# How peroxide loss in an SC-1 bath responds to pH, dilution and temperature

## The question

A model SC-1 (ammonia–peroxide) cleaning bath is held at pH 10.5 and $T_0$ = 340 K. It starts with total peroxide $C_0$ = 1 mol/L. Peroxide is lost through one irreversible step,

$$\mathrm{H_2O_2+HO_2^-\rightarrow H_2O+O_2+OH^-},$$

which proceeds at the rate $k[\mathrm{H_2O_2}][\mathrm{HO_2^-}]$ per unit volume.

The assumed parameters at $T_0$ are $k$ = 0.001 L/(mol s) and, for H₂O₂, $\mathrm{p}K_a$ = 11.5. We also assume a constant activation energy $E_a$ = 60 kJ/mol and a constant ionisation enthalpy $\Delta H$ = 30 kJ/mol. All results belong to this model.

How do the initial loss rate and the half-life respond to each of these separate changes?

1. The pH rises by 0.3.
2. The pH falls by 0.3.
3. The pH rises to 11.5.
4. The pH rises to 12.5.
5. $C_0$ is halved at fixed pH.
6. The temperature rises by 10 K at fixed pH.
7. The pH rises by 0.3, and $C_0$ is cut to keep the initial HO₂⁻ concentration unchanged.

## The rate law

Take a well-mixed ideal solution of constant volume, with no catalyst and no peroxide dosing. The acid–base equilibrium holds at every instant. A controller keeps the pH, defined at bath temperature, constant during each run.

With $C=[\mathrm{H_2O_2}]+[\mathrm{HO_2^-}]$, the law of mass action gives the ionised fraction

$$q=\frac{[\mathrm{HO_2^-}]}{C}=\frac{1}{1+10^{\,\mathrm{p}K_a-\mathrm{pH}}}.$$

Each reaction event removes two peroxide units, so

$$\frac{dC}{dt}=-2kfC^2,\qquad f=q(1-q).$$

At constant pH and temperature, $1/C$ grows linearly in time:

$$C(t)=\frac{C_0}{1+2kq(1-q)C_0t}.$$

The initial loss rate $v_0$, the half-life and the fraction lost after a time $t$ are therefore

$$v_0=2kfC_0^2,\qquad t_{1/2}=\frac{1}{2kfC_0},\qquad 1-\frac{C}{C_0}=\frac{t}{t+t_{1/2}}.$$

Since $dq/d\mathrm{pH}=(\ln 10)\,q(1-q)$,

$$\frac{\partial\ln f}{\partial\,\mathrm{pH}}=(\ln 10)(1-2q).$$

This slope is positive for $q<1/2$ and negative for $q>1/2$. **At fixed total peroxide and temperature, the loss rate peaks at pH = p$K_a$**, where $f=1/4$.

## Prediction by reasoning

**Changes 1 and 2.** The starting bath has $q$ = 0.0909, so HO₂⁻ is the scarce partner. Raising the pH speeds the loss and shortens the half-life; lowering it does the reverse. Extrapolating the initial slope of $\ln f$ gives rate factors of 1.76 and 0.568. The slope decreases as the pH rises, so both estimates lie above the full results.

**Changes 3 and 4.** Change 3 lands on the peak. Change 4 lands as far above p$K_a$ as the starting bath lies below it. That swaps $q$ and $1-q$, leaving the rate and half-life unchanged.

**Change 5.** Both reactants are halved. The rate falls to a quarter and the half-life doubles.

**Change 6.** The Arrhenius and van 't Hoff laws give

$$k(T)=k(T_0)\exp\left[-\frac{E_a}{R}\left(\frac1T-\frac1{T_0}\right)\right],$$

$$\mathrm{p}K_a(T)=\mathrm{p}K_a(T_0)+\frac{\Delta H}{R\ln 10}\left(\frac1T-\frac1{T_0}\right),$$

where $R$ is the gas constant. Warming raises $k$ and moves p$K_a$ down toward the bath pH. Both effects speed the loss. Because $f$ depends on the difference pH − p$K_a$, the apparent activation energy at fixed pH is

$$E_{\mathrm{app}}=RT^2\frac{\partial\ln v_0}{\partial T}=E_a+(1-2q)\Delta H,$$

or 84.5 kJ/mol in the starting bath.

**Change 7.** With $a=qC_0$ held fixed,

$$v_0=2ka^2\,10^{\,\mathrm{p}K_a-\mathrm{pH}},\qquad t_{1/2}=\frac{1}{2k(1-q)a}.$$

Raising the pH now reduces the neutral partner without adding anion. The rate falls and the half-life grows, opposite to change 1.

## Calculation

| Case | $q$ | $v_0$ relative to start | $t_{1/2}$ (min) | Lost in 60 min (%) |
|---|---|---|---|---|
| Starting bath | 0.0909 | 1 | 101 | 37.3 |
| 1: pH 10.8 | 0.166 | 1.68 | 60.1 | 50.0 |
| 2: pH 10.2 | 0.0477 | 0.550 | 183 | 24.7 |
| 3: pH 11.5 | 0.500 | 3.02 | 33.3 | 64.3 |
| 4: pH 12.5 | 0.909 | 1 | 101 | 37.3 |
| 5: half $C_0$ | 0.0909 | 0.250 | 202 | 22.9 |
| 6: 350 K | 0.119 | 2.33 | 43.3 | 58.1 |
| 7: fixed HO₂⁻ | 0.166 | 0.501 | 110 | 35.3 |

No change of pH alone can raise the initial rate by more than the factor 3.02 of case 3. In case 1 the fraction lost grows by a factor of 1.34, less than the initial rate does, because depletion slows the reaction. Case 7 requires $C_0$ = 0.547 mol/L.

In case 6, p$K_a$ drops to 11.37. The rate factor is the product of 1.83 from $k$ and 1.27 from $f$.

Lowering the pH can cancel this warming. The original $C(t)$ returns when $f$ equals $f^*=f_0\,k(T_0)/k(T)$, where $f_0$ is the starting value. The root below the peak is

$$q^*=\frac{1-\sqrt{1-4f^*}}{2},\qquad \mathrm{pH}^*=\mathrm{p}K_a(T)+\log_{10}\frac{q^*}{1-q^*}.$$

The warmer model bath thus regains its half-life of 101 min at pH 10.06.

The pH is varied continuously in the plot, which shows $v_0$ relative to the starting bath at 340 K and 350 K, with $C_0$ fixed at 1 mol/L. Each curve is symmetric about its own p$K_a$, and warming moves the peak from pH 11.5 to 11.37 and raises it from 3.02 to 5.55 times the starting rate. The cooler curve crosses the starting rate at pH 10.5 and 12.5, while the warmer one already reaches it at pH$^*$ = 10.06.

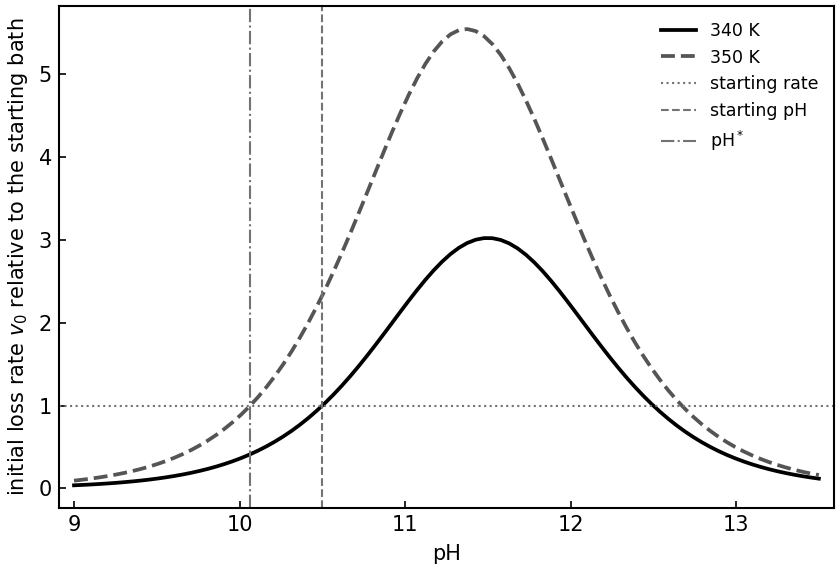

